# Tetragonal or trigonal Jahn–Teller distortion of a triplet vacancy state

## 1. Premises and statement

Convention: capital letters label many-electron states; lower-case letters label orbitals and modes.

Premises:

1. The undistorted site has tetrahedral symmetry $T_d$ and an orbital triplet $T_2$. The Hamiltonian is real and has no spin–orbit term.
2. The electronic Hamiltonian is confined to the triplet and is linear in the displacements.
3. The elastic energy is harmonic, with positive stiffnesses.
4. The displacements are classical coordinates. "Minimum" and "barrier" refer to the lowest adiabatic energy surface.

Let $E_e>0$ be the energy gained when the $e$ modes relax with the $t_2$ modes held at zero. Let $E_t>0$ be the energy gained when the $t_2$ modes relax with the $e$ modes held at zero.

**Statement.**

- For $E_e>E_t$ the minima are three tetragonal distortions, of energy $-E_e$.
- For $E_t>E_e$ the minima are four trigonal distortions, of energy $-E_t$.
- In both cases there are six orthorhombic stationary points, and they are saddles.

A triplet, one $e$ pair and one $t_2$ triple are the least that the statement involves: three electronic states and five coordinates. Four dangling bonds around a vacancy supply all of them.

## 2. The four-site model

### Orbitals

The four neighbours of the vacancy form a tetrahedron of edge $d$. They sit at $\mathbf R_i=d\,\mathbf n_i/(2\sqrt2)$, with

$$\mathbf n_1=(1,1,1),\quad \mathbf n_2=(1,-1,-1),\quad \mathbf n_3=(-1,1,-1),\quad \mathbf n_4=(-1,-1,1).$$

Each carries one orbital $|i\rangle$. The orbitals are orthonormal and have zero site energy. The hopping element depends linearly on the change $\delta_{ij}$ of the edge length:

$$H_{ij}=-\beta+\gamma\,\delta_{ij}\qquad(i\ne j),\qquad \beta,\gamma>0. \tag{1}$$

A shorter edge thus has a stronger hopping. At $\delta_{ij}=0$ the eigenvectors, written as coefficients on sites 1 to 4, are

$$|a\rangle=\tfrac12(1,1,1,1)$$

at energy $-3\beta$ (symmetry $a_1$), and

$$|x\rangle=\tfrac12(1,1,-1,-1),\quad |y\rangle=\tfrac12(1,-1,1,-1),\quad |z\rangle=\tfrac12(1,-1,-1,1)$$

at energy $+\beta$ (symmetry $t_2$).

Take the electrons as independent. The neutral vacancy has four, one per dangling bond. The singly positive vacancy has three, in the configuration $a_1^2t_2^1$. This is the $T_2$ state treated below. Energies are counted from its undistorted value.

### Modes

Of the twelve displacements of the four atoms, three are rigid translations and three rigid rotations. These change no edge to first order and are held at zero. The other six are

$$\mathbf u_i=\tfrac12 S\,\mathbf n_i,$$

with $S$ a symmetric $3\times3$ matrix. Its trace is the $a_1$ breathing mode. That mode changes all edges equally and does not split the triplet, so its relaxation is absorbed in $d$ and $\beta$. The traceless part defines the $e$ coordinates $Q_\theta,Q_\epsilon$ and the $t_2$ coordinates $Q_\xi,Q_\eta,Q_\zeta$:

$$S_{xx}=-\frac{Q_\theta}{\sqrt6}+\frac{Q_\epsilon}{\sqrt2},\quad S_{yy}=-\frac{Q_\theta}{\sqrt6}-\frac{Q_\epsilon}{\sqrt2},\quad S_{zz}=\frac{2Q_\theta}{\sqrt6},$$

$$S_{yz}=\frac{Q_\xi}{\sqrt2},\quad S_{zx}=\frac{Q_\eta}{\sqrt2},\quad S_{xy}=\frac{Q_\zeta}{\sqrt2}.$$

Since $\sum_i\mathbf n_i\mathbf n_i^{\mathsf T}$ is four times the unit matrix, $\sum_i|\mathbf u_i|^2=\operatorname{tr}S^2=\sum_kQ_k^2$. The coordinates are orthonormal, and each carries the mass $M$ of one atom. By symmetry the elastic energy has two stiffnesses:

$$V=\tfrac12K_e\,(Q_\theta^2+Q_\epsilon^2)+\tfrac12K_t\,(Q_\xi^2+Q_\eta^2+Q_\zeta^2). \tag{2}$$

The unit vector along an edge is $\mathbf e_{ij}=(\mathbf n_i-\mathbf n_j)/(2\sqrt2)$. To first order $\delta_{ij}=\mathbf e_{ij}\cdot(\mathbf u_i-\mathbf u_j)=\sqrt2\,\mathbf e_{ij}^{\mathsf T}S\,\mathbf e_{ij}$. For the three pairs of opposite edges, with the upper sign for the first edge named,

$$\delta_{12},\delta_{34}=-\frac{S_{xx}}{\sqrt2}\pm Q_\xi,\quad \delta_{13},\delta_{24}=-\frac{S_{yy}}{\sqrt2}\pm Q_\eta,\quad \delta_{14},\delta_{23}=-\frac{S_{zz}}{\sqrt2}\pm Q_\zeta. \tag{3}$$

### Coupling

Let $H'$ be the part of (1) proportional to $\gamma$. With (3) and $\operatorname{tr}S=0$,

$$\langle x|H'|x\rangle=\frac\gamma2\,(\delta_{12}+\delta_{34}-\delta_{13}-\delta_{24}-\delta_{14}-\delta_{23})=-\sqrt2\,\gamma S_{xx},$$

$$\langle y|H'|z\rangle=\frac\gamma2\,(\delta_{34}-\delta_{12})=-\gamma Q_\xi.$$

The other triplet elements follow by cyclic permutation. The filled $a_1$ orbital has no linear shift, because the six $\delta_{ij}$ sum to zero. Premise 2 excludes the elements between $|a\rangle$ and the triplet. In the basis $|x\rangle,|y\rangle,|z\rangle$ there remains

$$h=\begin{pmatrix}F_e\left(\tfrac12Q_\theta-\tfrac{\sqrt3}2Q_\epsilon\right)&-F_tQ_\zeta&-F_tQ_\eta\\-F_tQ_\zeta&F_e\left(\tfrac12Q_\theta+\tfrac{\sqrt3}2Q_\epsilon\right)&-F_tQ_\xi\\-F_tQ_\eta&-F_tQ_\xi&-F_eQ_\theta\end{pmatrix}, \tag{4}$$

with

$$F_e=\frac{2\gamma}{\sqrt3},\qquad F_t=\gamma. \tag{5}$$

The lowest adiabatic surface $U(Q)$ is $V$ plus the lowest eigenvalue of $h$. Sections 3 to 6 use (2) and (4) with arbitrary nonzero $F_e$ and $F_t$.

## 3. Eliminating the coordinates

Write the electronic state as a real unit vector $\mathbf c=(x,y,z)$ of amplitudes on the three orbitals. The vectors $\pm\mathbf c$ are the same state. By the Rayleigh–Ritz principle,

$$U(Q)=\min_{\mathbf c}\,\mathcal U(Q,\mathbf c),\qquad \mathcal U=V+\mathbf c^{\mathsf T}h\,\mathbf c,$$

where

$$\mathbf c^{\mathsf T}h\,\mathbf c=-F_e\left[Q_\theta\left(z^2-\frac{x^2+y^2}2\right)+\frac{\sqrt3}2Q_\epsilon\,(x^2-y^2)\right]-2F_t\,(Q_\xi\,yz+Q_\eta\,zx+Q_\zeta\,xy).$$

At fixed $\mathbf c$, $\mathcal U$ is a sum of five displaced parabolas. With $Q_e=F_e/K_e$ and $Q_t=F_t/K_t$, its minimum $Q(\mathbf c)$ lies at

$$Q_\theta=Q_e\left(z^2-\frac{x^2+y^2}2\right),\quad Q_\epsilon=\frac{\sqrt3}2Q_e\,(x^2-y^2),\quad (Q_\xi,Q_\eta,Q_\zeta)=2Q_t\,(yz,zx,xy). \tag{6}$$

Define $P=x^2y^2+y^2z^2+z^2x^2$. Normalisation gives $x^4+y^4+z^4=1-2P$, so that

$$\left(z^2-\frac{x^2+y^2}2\right)^2+\frac34\,(x^2-y^2)^2=x^4+y^4+z^4-P=1-3P.$$

The left side is a sum of squares, hence $0\le P\le\tfrac13$. The lower bound is reached for $\mathbf c$ along a cube axis, the upper bound for $\mathbf c$ along a body diagonal.

Insert (6) in $\mathcal U$. The energy at the bottom of the parabolas is

$$W(\mathbf c)=-E_e\,(1-3P)-E_t\,(3P), \tag{7}$$

with

$$E_e=\frac{F_e^2}{2K_e},\qquad E_t=\frac{2F_t^2}{3K_t}. \tag{8}$$

With the $t_2$ modes held at zero the second term of (7) is absent, and the lowest energy is $-E_e$. With the $e$ modes held at zero it is $-E_t$. So (8) gives the relaxation energies of Section 1.

The order of the minimisations over $Q$ and $\mathbf c$ can be exchanged, so $U$ and $W$ have the same lowest value. Equation (7) is a weighted mean of $-E_e$ and $-E_t$, with weights $1-3P$ and $3P$. The lowest value is therefore $-\max(E_e,E_t)$. The two gains do not add.

## 4. Stationary points

Let $E_e\ne E_t$. Consider a stationary point of $U$ at which the lowest level is nondegenerate, with eigenvector $\mathbf c$.

- The Hellmann–Feynman theorem gives $\partial\mathcal U/\partial Q_k=0$, which is (6).
- As $\mathbf c$ is an eigenvector, $\mathcal U$ is also stationary in $\mathbf c$ on the unit sphere.
- Hence $W$, and with it $P$, is stationary on the sphere.

With a Lagrange multiplier $\lambda$, the condition is $x\,(1-x^2-\lambda)=0$, and likewise for $y$ and $z$. All nonzero components of $\mathbf c$ therefore have the same square. One, two or three components can be nonzero. Up to the overall sign this gives three directions $\langle100\rangle$, six $\langle110\rangle$ and four $\langle111\rangle$.

Equation (6) gives the distortions, (4) the levels and (7) the energies:

| | tetragonal | orthorhombic | trigonal |
|---|---|---|---|
| point group | $D_{2d}$ | $C_{2v}$ | $C_{3v}$ |
| number | 3 | 6 | 4 |
| $\mathbf c$ | $(0,0,1)$ | $(1,1,0)/\sqrt2$ | $(1,1,1)/\sqrt3$ |
| $P$ | $0$ | $\tfrac14$ | $\tfrac13$ |
| $(Q_\theta,Q_\epsilon)$ | $(Q_e,0)$ | $(-\tfrac12Q_e,0)$ | $(0,0)$ |
| $(Q_\xi,Q_\eta,Q_\zeta)$ | $(0,0,0)$ | $(0,0,Q_t)$ | $\tfrac23Q_t\,(1,1,1)$ |
| level of $\mathbf c$ | $-2E_e$ | $-\tfrac12E_e-\tfrac32E_t$ | $-2E_t$ |
| other two levels | $E_e,\ E_e$ | $-\tfrac12E_e+\tfrac32E_t,\ E_e$ | $E_t,\ E_t$ |
| elastic energy $V$ | $E_e$ | $\tfrac14E_e+\tfrac34E_t$ | $E_t$ |
| total $U$ | $-E_e$ | $-\tfrac14E_e-\tfrac34E_t$ | $-E_t$ |

In each column the level of $\mathbf c$ is the lowest and is nondegenerate. So all thirteen points are stationary points of the lowest surface. The orthorhombic energy

$$U_{\rm o}=-\tfrac14E_e-\tfrac34E_t$$

lies strictly between the other two.

**No minimum lies at a degeneracy.** Suppose $Q^0$ is a local minimum of $U$, and let $\mathbf c$ be any lowest eigenvector there. Near $Q^0$,

$$\mathcal U(Q,\mathbf c)\ge U(Q)\ge U(Q^0)=\mathcal U(Q^0,\mathbf c).$$

Thus $Q^0$ minimises $\mathcal U$ at fixed $\mathbf c$, and $Q^0=Q(\mathbf c)$. Equation (6) and the normalisation fix all the products $x^2,xy,\dots$, and so fix $\mathbf c$ up to sign. The lowest eigenspace is therefore one-dimensional. Every minimum is among the thirteen points.

## 5. Curvatures

Use scaled coordinates $q_k=\sqrt{K_k}\,Q_k$, where $K_k$ is $K_e$ or $K_t$. The scaling leaves the signs of the curvatures unchanged and turns the elastic Hessian into the unit matrix.

Displace a stationary point by $\delta q$, so that $h$ changes by $\delta h$. Let $\mathbf m$ run over the two upper eigenvectors, at heights $\Delta_m$ above the lowest level. Define vectors $\mathbf v_m$ by

$$\mathbf m^{\mathsf T}\delta h\,\mathbf c=\mathbf v_m\cdot\delta q.$$

The linear terms of $U$ cancel. Second-order perturbation theory gives the quadratic terms:

$$\delta U=\tfrac12|\delta q|^2-\sum_m\frac{(\mathbf v_m\cdot\delta q)^2}{\Delta_m}.$$

At each point the two $\mathbf v_m$ are orthogonal, as the table below shows. The Hessian then has the eigenvalue 1 three times, and along each $\mathbf v_m$ the eigenvalue

$$\kappa_m=1-\frac{2v_m^2}{\Delta_m}. \tag{9}$$

To evaluate $v_m^2$, use $F_e^2/K_e=2E_e$ and $F_t^2/K_t=\tfrac32E_t$.

| point | $\mathbf m$ | $\mathbf m^{\mathsf T}\delta h\,\mathbf c$ | $v_m^2$ | $\Delta_m$ |
|---|---|---|---|---|
| tetragonal | $(1,0,0)$ | $-F_t\,\delta Q_\eta$ | $\tfrac32E_t$ | $3E_e$ |
| tetragonal | $(0,1,0)$ | $-F_t\,\delta Q_\xi$ | $\tfrac32E_t$ | $3E_e$ |
| trigonal | $(1,-1,0)/\sqrt2$ | $[-\sqrt3F_e\,\delta Q_\epsilon+F_t(\delta Q_\xi-\delta Q_\eta)]/\sqrt6$ | $E_e+\tfrac12E_t$ | $3E_t$ |
| trigonal | $(1,1,-2)/\sqrt6$ | $[3F_e\,\delta Q_\theta+F_t(\delta Q_\xi+\delta Q_\eta-2\delta Q_\zeta)]/(3\sqrt2)$ | $E_e+\tfrac12E_t$ | $3E_t$ |
| orthorhombic | $(1,-1,0)/\sqrt2$ | $-\tfrac{\sqrt3}2F_e\,\delta Q_\epsilon$ | $\tfrac32E_e$ | $3E_t$ |
| orthorhombic | $(0,0,1)$ | $-F_t(\delta Q_\xi+\delta Q_\eta)/\sqrt2$ | $\tfrac32E_t$ | $\tfrac32(E_e+E_t)$ |

Equation (9) gives a twofold eigenvalue at the tetragonal points and another at the trigonal points,

$$\kappa_{\rm tet}=1-\frac{E_t}{E_e},\qquad \kappa_{\rm trig}=\frac23\left(1-\frac{E_e}{E_t}\right), \tag{10}$$

and two different eigenvalues at the orthorhombic points,

$$\kappa_{\rm o1}=\frac{E_t-E_e}{E_t},\qquad \kappa_{\rm o2}=\frac{E_e-E_t}{E_e+E_t}. \tag{11}$$

Consequences:

- For $E_e>E_t$ the three tetragonal points are minima. Each trigonal point has two unstable directions.
- For $E_t>E_e$ the four trigonal points are minima. Each tetragonal point has two unstable directions.
- The losing symmetry is thus not metastable.
- The two eigenvalues (11) have opposite signs in both cases. Each orthorhombic point is a saddle with one unstable direction.

This proves the statement for the model. On the boundary $E_e=E_t$, (7) does not depend on $\mathbf c$. The points $Q(\mathbf c)$ then form a two-dimensional continuum of equal lowest energy, and the curvatures (10) and (11) vanish.

## 6. Reorientation barrier

Take a path between two different minima on which the lowest level stays nondegenerate. Its eigenvector $\mathbf c$ varies continuously, and $U\ge W(\mathbf c)$ at each point.

- **Tetragonal minima.** The largest of $x^2,y^2,z^2$ passes from one component to another. Somewhere the two largest share a value $\sigma$, with $\tfrac13\le\sigma\le\tfrac12$. There $P=2\sigma-3\sigma^2\ge\tfrac14$, and (7) gives $W\ge U_{\rm o}$.
- **Trigonal minima.** Two different body diagonals differ in the relative signs of their components. Somewhere one component vanishes. There $P\le\tfrac14$, and again $W\ge U_{\rm o}$.

Every such path therefore rises at least to $U_{\rm o}$. Now let $\mathbf c$ follow the great-circle arc that joins the two minima through a $\langle110\rangle$ direction, and take $Q=Q(\mathbf c)$. On this path $U\le W\le U_{\rm o}$, so the bound is attained. The orthorhombic saddle is the pass, and the barrier is

$$B=\tfrac34\,(E_e-E_t)\quad\text{(tetragonal minima)},\qquad B=\tfrac14\,(E_t-E_e)\quad\text{(trigonal minima)}. \tag{12}$$

## 7. Closed form for the dangling-bond model

Insert the couplings (5) in (8):

$$E_e=\frac{2\gamma^2}{3K_e},\qquad E_t=\frac{2\gamma^2}{3K_t},\qquad \frac{E_e}{E_t}=\frac{K_t}{K_e}. \tag{13}$$

The prefactors are equal, so **the softer mode sets the symmetry**. The hopping slope $\gamma$ sets the size of the distortion, and $\beta$ drops out.

Equation (3) gives the shapes.

- **Tetragonal**, $\mathbf c=(0,0,1)$. The opposite edges 14 and 23 shorten by $b=2\gamma/(3K_e)$. The other four lengthen by $b/2$. The atoms form two pairs, and the electron occupies $|z\rangle$, which is bonding within each pair. The three minima are the three ways of pairing four atoms.
- **Trigonal**, $\mathbf c=(1,1,1)/\sqrt3$. The three edges among atoms 2, 3 and 4 shorten by $b=2\gamma/(3K_t)$. The three edges to atom 1 lengthen by $b$. The orbital is $(3,-1,-1,-1)/(2\sqrt3)$, with weight $\tfrac34$ on atom 1. The four minima are the four choices of this atom.

In both cases $b=\max(E_e,E_t)/\gamma$, and the triplet splits by $3\max(E_e,E_t)$.

In the neutral vacancy two independent electrons share the lowest triplet orbital. This replaces $h$ by $2h$ in $U$. The distortions double, the relaxation energies are multiplied by four, and the symmetry criterion is unchanged.

## 8. Numbers for a germanium vacancy model

The displacements of Section 2 are a homogeneous strain $\varepsilon=\sqrt2\,S/d$ of the tetrahedron. A cubic crystal has the elastic energy density

$$w=\tfrac12C_{11}\sum_\mu\varepsilon_{\mu\mu}^2+C_{12}\sum_{\mu<\nu}\varepsilon_{\mu\mu}\varepsilon_{\nu\nu}+2C_{44}\sum_{\mu<\nu}\varepsilon_{\mu\nu}^2.$$

Assume that $V$ is the energy of a volume $\Omega$ of host crystal under this strain. For traceless $S$, comparison with (2) gives

$$K_e=\ell\,(C_{11}-C_{12}),\qquad K_t=2\ell\,C_{44},\qquad \ell=2\Omega/d^2. \tag{14}$$

Inputs:

- Compiled values for Ge (Råsander 2015): $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa, $C_{44}$ = 67 GPa.
- Atomic mass: $M$ = 72.63 amu.
- Assumed parameters: $\ell$ = 1 nm, $\gamma$ = 1 eV/Å, and a softening factor $s$ = 0.5.

The results below rest on these assumptions and belong to the model. Three cases are compared:

- I: the stiffnesses (14), with $K_t/K_e$ = 1.65.
- II: both stiffnesses multiplied by $s$.
- III: $K_t$ multiplied by $s$, with $K_e$ as in I.

The mode wave numbers before coupling are $\tilde\nu=\sqrt{K/M}/(2\pi c_0)$, with $c_0$ the speed of light.

| | I | II | III |
|---|---|---|---|
| $K_e$ (eV/Å²) | 5.06 | 2.53 | 5.06 |
| $K_t$ (eV/Å²) | 8.36 | 4.18 | 4.18 |
| $\tilde\nu_e$ (cm⁻¹) | 138 | 97.3 | 138 |
| $\tilde\nu_t$ (cm⁻¹) | 177 | 125 | 125 |
| $E_e$ (meV) | 132 | 264 | 132 |
| $E_t$ (meV) | 79.7 | 159 | 159 |
| $-U_{\rm o}$ (meV) | 92.7 | 185 | 153 |
| $\kappa_{\rm tet}$ | 0.396 | 0.396 | −0.209 |
| $\kappa_{\rm trig}$ | −0.436 | −0.436 | 0.115 |
| $\kappa_{\rm o1}$ | −0.654 | −0.654 | 0.173 |
| $\kappa_{\rm o2}$ | 0.247 | 0.247 | −0.0946 |
| minima | 3 tetragonal | 3 tetragonal | 4 trigonal |
| edge shortening $b$ (Å) | 0.132 | 0.264 | 0.159 |
| barrier $B$ (meV) | 39.1 | 78.2 | 6.89 |

All the wave numbers lie below the compiled transverse optical value of bulk Ge, 300.9 cm⁻¹ (300 K, Ioffe Institute). In this sense the distortion modes of the model are softer than the optical mode of the host.

- **I.** The compiled constants have $2C_{44}>C_{11}-C_{12}$. The $e$ mode is the softer one, and the atoms pair.
- **II.** Common softening multiplies the energies, distortions and barrier by $1/s$. It leaves the scaled curvatures and the symmetry unchanged.
- **III.** Softening $t_2$ relative to $e$ changes the symmetry once $s$ falls below $s_c=(C_{11}-C_{12})/(2C_{44})$ = 0.604. The assumed $s$ is below this threshold. The threshold depends on neither $\gamma$ nor $\ell$.

The tetragonal, orthorhombic and trigonal energies are compared in the figure as $s$ multiplies $K_t$ alone, at fixed $K_e$ = 5.06 eV/Å² and $\gamma$ = 1 eV/Å; case I lies at $s=1$ and case III at $s$ = 0.5. The three curves meet at $s_c$ = 0.604, with the trigonal points lowest for $s<s_c$ and the tetragonal points lowest for $s>s_c$. On both sides the orthorhombic saddle lies between the other two, and its height above the lowest curve is the barrier $B$, which vanishes at $s_c$.

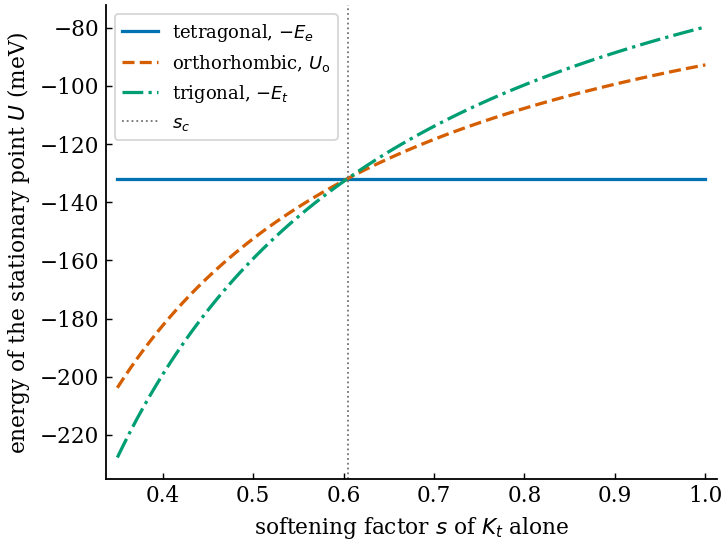

## 9. Comparison with the general statement

**The matrix is general.** A real perturbation of a triplet is a symmetric matrix. It transforms as the symmetric product

$$[T_2\times T_2]=A_1+E+T_2.$$

Each representation occurs once. By the Wigner–Eckart theorem, each $e$ pair and each $t_2$ triple couples through one constant, in the form (4). The $A_1$ part does not split the level. Reversing the sign of a coupling constant reverses the corresponding distortion (6) and leaves (8) unchanged.

**More modes add their relaxation energies.** Let the surroundings have any number of $e$ normal-mode pairs, labelled $\alpha$, and $t_2$ triples, labelled $\alpha'$. At fixed $\mathbf c$ each coordinate is again an independent parabola, with its minimum given by (6). Equation (7) holds with

$$E_e=\sum_\alpha\frac{F_{e\alpha}^2}{2K_{e\alpha}},\qquad E_t=\sum_{\alpha'}\frac{2F_{t\alpha'}^2}{3K_{t\alpha'}}.$$

The level spacings $\Delta_m$ and the squared lengths $v_m^2$ contain the same sums, and the two $\mathbf v_m$ stay orthogonal. So (10), (11) and (12) carry over. Each added coordinate contributes one more Hessian eigenvalue equal to 1.

**What belongs to the four-site model.** The ratio $F_e/F_t=2/\sqrt3$ comes from the hopping law (1). It reduces the criterion to $K_e<K_t$ for tetragonal minima. For one pair and one triple with arbitrary couplings, the criterion is

$$\frac{F_e^2}{K_e}>\frac43\,\frac{F_t^2}{K_t}.$$

Under premises 1 to 4, with any number of modes, the minima are three tetragonal distortions for $E_e>E_t$ and four trigonal distortions for $E_t>E_e$. In both cases the six orthorhombic points are the saddles between them.